\section{Ballast and stray-capacitance limits for a discharge with negative resistance}

\subsection{Circuit, sign conventions and premises}

An ideal source of constant voltage $V_s$ feeds a discharge through a ballast resistor $R$. A capacitance $C$ lies in parallel with the discharge, on its side of the ballast. It comprises the capacitance of the electrodes and of the leads between ballast and discharge. A capacitance across the source terminals does not enter, because the ideal source fixes its voltage.

The voltage $V$ is that of the anode relative to the cathode. The conduction current $I$ is positive when it flows through the gas from anode to cathode. Displacement current between the electrodes is counted in the current of $C$. The quantities $R$, $C$ and $V_s$ are positive constants. The current through the ballast divides between the capacitance and the gas, so that
\begin{equation}
C\frac{dV}{dt}=\frac{V_s-V}{R}-I .
\label{eq:node}
\end{equation}

For the gas, the premise is that the conduction current grows or decays at a net rate $\nu$ set by the instantaneous voltage and current:
\begin{equation}
\frac{dI}{dt}=I\,\nu(V,I),\qquad \frac{\partial\nu}{\partial V}>0 .
\label{eq:growth}
\end{equation}
A discharge with $I>0$ is steady when $\nu=0$. This condition defines the static characteristic $V=V_d(I)$ through
\begin{equation}
\nu\bigl(V_d(I),I\bigr)=0 .
\label{eq:static}
\end{equation}
The operating point $(V_0,I_0)$, with $I_0>0$, satisfies $V_0=V_d(I_0)$ and the load-line condition $V_0=V_s-RI_0$. The characteristic falls there, and its slope is written
\begin{equation}
\left.\frac{dV_d}{dI}\right|_{I_0}=-r,\qquad r>0 .
\label{eq:r}
\end{equation}
Thus $r$ is a positive number and the differential resistance is $-r$.

\subsection{The effective inductance}

Let $V=V_0+v$ and $I=I_0+i$, with $v$ and $i$ small. Subscripts on $\nu$ denote partial derivatives at the operating point. Since $\nu$ vanishes there, the variation of the prefactor $I$ in Eq.~\eqref{eq:growth} contributes nothing at first order:
\begin{equation}
\frac{di}{dt}=I_0\left(\nu_V v+\nu_I i\right).
\label{eq:lin1}
\end{equation}
Differentiation of Eq.~\eqref{eq:static} with respect to $I$ gives
\begin{equation}
\nu_V\frac{dV_d}{dI}+\nu_I=0
\quad\Longrightarrow\quad
\nu_I=r\,\nu_V .
\end{equation}
Inserting this in Eq.~\eqref{eq:lin1} and dividing by $I_0\nu_V$ yields
\begin{equation}
L_d\frac{di}{dt}=v+ri,\qquad L_d=\frac{1}{I_0\,\nu_V}.
\label{eq:L}
\end{equation}
Equivalently, $v=-ri+L_d\,di/dt$. To first order the discharge is therefore a resistance $-r$ in series with an inductance $L_d$. The inductance expresses the finite rate at which an excess voltage raises the current. No magnetic energy is needed for it. A larger $\nu_V$ means a faster response and a smaller $L_d$.

\subsection{Linear stability}

Subtracting the steady state from Eq.~\eqref{eq:node} gives $C\,dv/dt=-v/R-i$. Together with Eq.~\eqref{eq:L} this is
\begin{equation}
\frac{d}{dt}\begin{pmatrix}v\\ i\end{pmatrix}
=\begin{pmatrix}-\frac{1}{RC}&-\frac{1}{C}\\ \frac{1}{L_d}&\frac{r}{L_d}\end{pmatrix}
\begin{pmatrix}v\\ i\end{pmatrix}.
\label{eq:J}
\end{equation}
Solutions proportional to $e^{st}$ exist when $s$ is an eigenvalue of the matrix. Its trace is $r/L_d-1/(RC)$. Its determinant is
\begin{equation}
-\frac{r}{RCL_d}+\frac{1}{L_dC}=\frac{R-r}{RL_dC}.
\end{equation}
The characteristic equation is therefore
\begin{equation}
s^2+as+b=0,\qquad
a=\frac1{RC}-\frac r{L_d},\qquad
b=\frac{R-r}{RL_dC}.
\label{eq:char}
\end{equation}

Here ``linearly stable'' means that both roots have negative real parts, so that every small disturbance decays. The sum of the roots is $-a$ and their product is $b$. If the roots are real, both are negative exactly when their sum is negative and their product positive. If they form a complex pair, their product $|s|^2$ is positive and their common real part is $-a/2$. In both cases stability is equivalent to $a>0$ and $b>0$. Since $R$, $C$, $L_d$ and $r$ are positive, these inequalities become
\begin{equation}
\boxed{\,R>r\qquad\text{and}\qquad C<C_c=\frac{L_d}{rR}\,}
\label{eq:result}
\end{equation}

The first condition concerns the steady state. If $R<r$, the product of the roots is negative. One root is then real and positive, and the disturbance grows whatever the value of $C$. The second condition concerns the exchange of charge between the capacitance and the discharge. If $R>r$ but $C>C_c$, then $b>0$ and $a<0$, and both roots have positive real parts.

The two conditions can also be read as a window for the ballast:
\begin{equation}
r<R<\frac{L_d}{rC}.
\label{eq:window}
\end{equation}
This window is non-empty exactly when
\begin{equation}
C<\frac{L_d}{r^2}.
\label{eq:Cmax}
\end{equation}
If Eq.~\eqref{eq:Cmax} holds, raising $R$ at a fixed operating point first secures the static condition and finally violates the dynamic one. If Eq.~\eqref{eq:Cmax} fails, no ballast stabilises that point in this circuit.

Two limits show the separate roles of $C$ and $L_d$. For $C=0$, Eq.~\eqref{eq:node} gives $v=-Ri$, and hence $L_d\,di/dt=-(R-r)i$. The condition $R>r$ then suffices. For $L_d\to0$ at fixed $C$, the threshold $C_c$ tends to zero. A discharge that follows its falling characteristic without delay is therefore destabilised by any fixed positive capacitance in parallel.

\subsection{Energy balance at the dynamic threshold}

The power balance gives a consistency check on the second condition. Multiply the linearised node equation by $v$ and Eq.~\eqref{eq:L} by $i$, then add:
\begin{equation}
\frac{d}{dt}\left(\frac{Cv^2}{2}+\frac{L_di^2}{2}\right)=-\frac{v^2}{R}+ri^2 .
\label{eq:energy}
\end{equation}
The ballast removes energy from the disturbance and the negative resistance supplies it. Let the disturbance be a steady sinusoid of angular frequency $\omega_c$, with complex amplitudes $\hat v$ and $\hat\imath$. The average of the left side over a period vanishes, and so
\begin{equation}
|\hat v|^2=rR\,|\hat\imath|^2 .
\label{eq:amp}
\end{equation}
The discharge impedance is $-r+\mathrm i\omega_cL_d$, where $\mathrm i$ is the imaginary unit. This gives $|\hat v|^2=(r^2+\omega_c^2L_d^2)|\hat\imath|^2$. Comparison with Eq.~\eqref{eq:amp} yields
\begin{equation}
\omega_c=\frac{\sqrt{r(R-r)}}{L_d}.
\label{eq:omegac}
\end{equation}
At the threshold $a=0$, Eq.~\eqref{eq:char} requires $\omega_c^2=b$. Equating $b$ to the square of Eq.~\eqref{eq:omegac} gives
\begin{equation}
\frac{R-r}{RL_dC}=\frac{r(R-r)}{L_d^2}
\quad\Longrightarrow\quad
C=\frac{L_d}{rR},
\end{equation}
in agreement with Eq.~\eqref{eq:result}.

\subsection{When the small disturbance oscillates}

Take $R>r$. The roots are complex when the discriminant $D=a^2-4b$ is negative. Expansion gives
\begin{equation}
D=\left(\frac r{L_d}+\frac1{RC}\right)^2-\frac4{L_dC}.
\end{equation}
Multiplication by $L_d^2C^2$ produces a quadratic in $C$:
\begin{equation}
L_d^2C^2D=r^2C^2-2L_d\left(2-\frac rR\right)C+\frac{L_d^2}{R^2}.
\end{equation}
Its zeros are
\begin{equation}
C_\pm=\frac{L_d}{r^2}\left(1\pm\sqrt{1-\frac rR}\right)^2 .
\label{eq:Cpm}
\end{equation}
Indeed, their sum is $2L_d(2-r/R)/r^2$. Their product is $L_d^2/(r^2R^2)$, because $(1+x)(1-x)=r/R$ for $x=\sqrt{1-r/R}$. The product also shows that
\begin{equation}
\sqrt{C_-C_+}=C_c .
\end{equation}
The threshold thus lies between the two zeros. With $R>r$ the small disturbance behaves as follows.
\begin{itemize}
\item For $C<C_-$ it decays without sustained ringing, since both roots are real and negative.
\item For $C_-<C<C_c$ it is a decaying oscillation.
\item For $C_c<C<C_+$ it is a growing oscillation.
\item For $C>C_+$ both roots are real and positive, and it departs without linear oscillation.
\end{itemize}
In the two oscillatory ranges the real part $\sigma$ and the angular frequency $\omega$ are
\begin{equation}
\sigma=\frac12\left(\frac r{L_d}-\frac1{RC}\right),\qquad
\omega=\sqrt{\frac{R-r}{RL_dC}-\sigma^2}.
\label{eq:sigma}
\end{equation}

\subsection{From linear growth to a sustained cycle}

Linear theory gives exponential growth but no final amplitude. For the nonlinear motion, let the growth rate have the form
\begin{equation}
\nu(V,I)=k\,[V-V_d(I)],
\label{eq:global}
\end{equation}
with a constant $k>0$, so that $L_d=1/(kI_0)$. Let $V_d$ be smooth on an open interval containing $I\ge0$. For all $I\ge0$ let $V_d(I)\ge V_m>0$ and $dV_d/dI>-R$. The last premise extends the ballast condition to the whole characteristic. Finally, let $C>C_c$ at the operating point.

\paragraph{The motion is bounded.} Equation~\eqref{eq:growth} keeps an initially positive current positive, since $I(t)$ equals $I(0)$ times the exponential of a time integral. Consider
\begin{equation}
E=I+\frac{kC}{2}V^2 .
\end{equation}
Equations~\eqref{eq:node}, \eqref{eq:growth} and \eqref{eq:global} give
\begin{align}
\frac{dE}{dt}
&=kI(V-V_d)+kV\left(\frac{V_s-V}{R}-I\right)\nonumber\\
&=-kIV_d+\frac{kV(V_s-V)}R
\le -kV_mI+\frac{kV(V_s-V)}R .
\label{eq:trap}
\end{align}
The last expression can be non-negative only if $0\le V\le V_s$ and $I\le V_s^2/(4RV_m)$. This is a bounded set, on which $E$ has an upper bound $E_*$. Wherever $E>E_*$, $E$ decreases. Hence $E$ never exceeds the larger of $E_*$ and its initial value. With $I\ge0$, this bounds both $V$ and $I$.

\paragraph{There are two equilibria.} One has $I=0$ and $V=V_s$. Any other obeys $V_d(I)+RI=V_s$. The left side increases strictly with $I$, so the operating point is the unique solution with $I>0$. The same monotonicity gives $V_d(0)<V_s$. At $(V_s,0)$ the linearised system has the eigenvalues $-1/(RC)$ and $k[V_s-V_d(0)]$. They have opposite signs, and this equilibrium is a saddle. Its stable manifold is the line $I=0$, on which $V$ relaxes to $V_s$.

\paragraph{The motion tends to a periodic orbit.} Start with $I>0$ away from the operating point, and consider the set of points that the trajectory approaches repeatedly as $t\to\infty$. Boundedness makes this limit set non-empty and compact. It excludes the operating point, because both eigenvalues there have positive real parts. In a suitable norm the distance from that point grows throughout a neighbourhood, so a trajectory outside a small ball cannot enter it.

The limit set also excludes the saddle. The trajectory cannot converge to it, since near $(V_s,0)$ the rate $\nu$ is positive and the current grows. If the saddle nevertheless belonged to the limit set, the Butler--McGehee lemma would place another point of its stable manifold in that set. Followed backwards in time along $I=0$, $|V-V_s|$ increases without bound from that point. This contradicts the compactness of the invariant limit set.

The limit set therefore contains no equilibrium. By the Poincar\'e--Bendixson theorem for smooth planar systems, it is a periodic orbit. The orbit has $I>0$, because $V$ moves monotonically along the line $I=0$ and cannot return.

During each period $V$ must rise and fall. It rises while the ballast current exceeds the discharge current and falls while the discharge draws the larger current. The capacitance is thus charged through the ballast and discharged through the gas in turn. In this sense the cycle is a relaxation oscillation; a separation into slow and fast stages is not implied. The result covers $C>C_+$ as well, where the initial departure is not oscillatory.

\subsection{Numerical illustration: a silicon microhollow cathode device}

A model silicon microhollow cathode device has a parasitic capacitance of 5 pF and is operated at 1 mA. Its characteristic is assumed to be
\begin{equation}
V_d(I)=V_a+V_b\,e^{-I/I_1},
\label{eq:model}
\end{equation}
with the assumed values $V_a=$ 250 V, $V_b=$ 150 V and $I_1=$ 1 mA. The growth law is Eq.~\eqref{eq:global}, with an assumed coefficient $k=$ 20 V$^{-1}$\,ms$^{-1}$. The results below belong to this model.

The operating voltage is 305 V. Differentiation of Eq.~\eqref{eq:model} gives
\begin{equation}
r=\frac{V_b}{I_1}e^{-I_0/I_1},
\end{equation}
which equals 55.2 k$\Omega$. The effective inductance $L_d=1/(kI_0)$ is 50 mH. By Eq.~\eqref{eq:window}, the ballast must lie between 55.2 and 181 k$\Omega$. By Eq.~\eqref{eq:Cmax}, a stabilising ballast exists for this point as long as the capacitance stays below 16.4 pF.

Two ballasts are compared at the same operating point. The source voltage is set to $V_s=V_0+RI_0$ in each case. The amplitude factor per cycle is $e^{2\pi\sigma/\omega}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Ballast $R$ (k$\Omega$) & 100 & 300\\
Source voltage $V_s$ (V) & 405 & 605\\
Capacitance limit $C_c$ (pF) & 9.06 & 3.02\\
Real part $\sigma$ (ms$^{-1}$) & −448 & 218\\
Frequency $\omega/2\pi$ (kHz) & 201 & 285\\
Amplitude factor per cycle & 0.107 & 2.15\\
\hline
\end{tabular}
\end{center}

Both ballasts exceed $r$. With the smaller one, the parasitic capacitance lies below $C_c$ and the disturbance rings down. With the larger one, it lies between $C_c$ and $C_+=$ 59.5 pF, and the disturbance is a growing oscillation. The steepest fall of the characteristic, $V_b/I_1$ at $I=0$, is smaller in magnitude than the larger ballast, and $V_d$ stays above $V_a>0$. The premises of the nonlinear argument hold, so the growth ends in a sustained cycle. In this model, stability at the larger ballast requires the parasitic capacitance to be reduced below 3.02 pF.

The stable window between the static limit $r$ and the dynamic limit $L_d/(rC)$ narrows as the capacitance grows and closes at 16.4 pF, where the curve $D=0$ touches the static limit. The ballast limits are plotted against $C$ at the fixed operating current of 1 mA, with $r=$ 55.2 k$\Omega$ and $L_d=$ 50 mH. At 5 pF the two ballasts of the table lie on opposite sides of the dynamic limit, both in the oscillatory region above $D=0$.

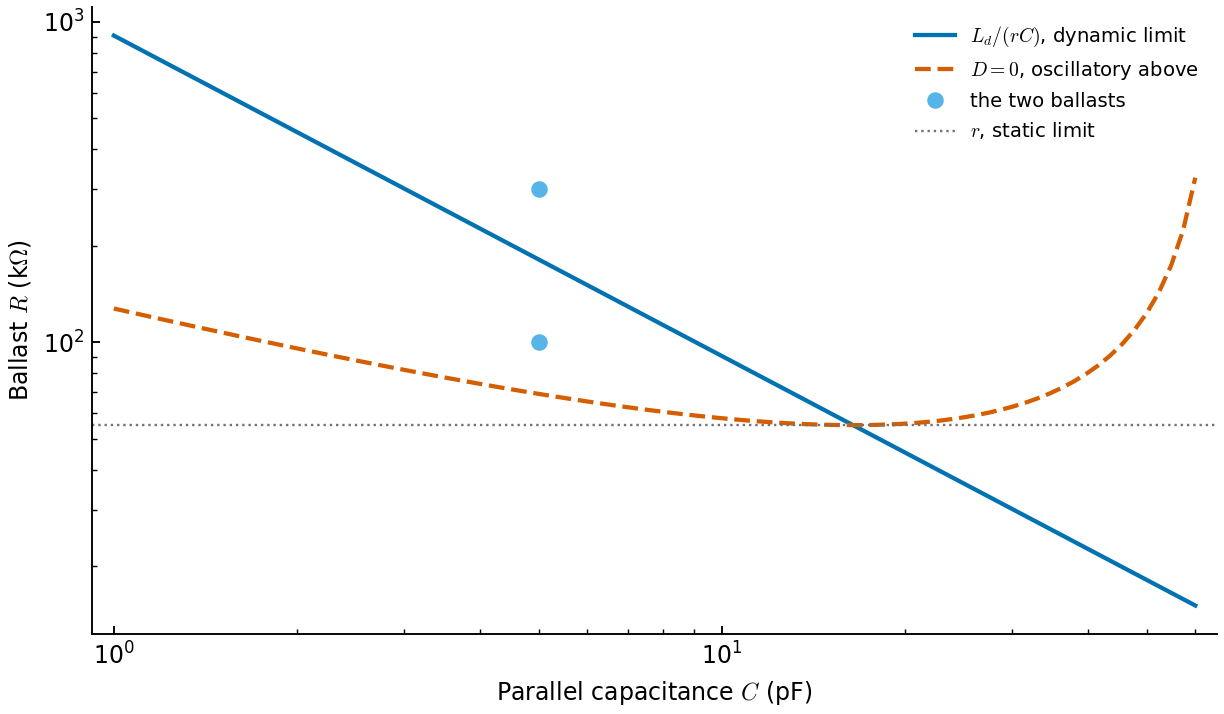

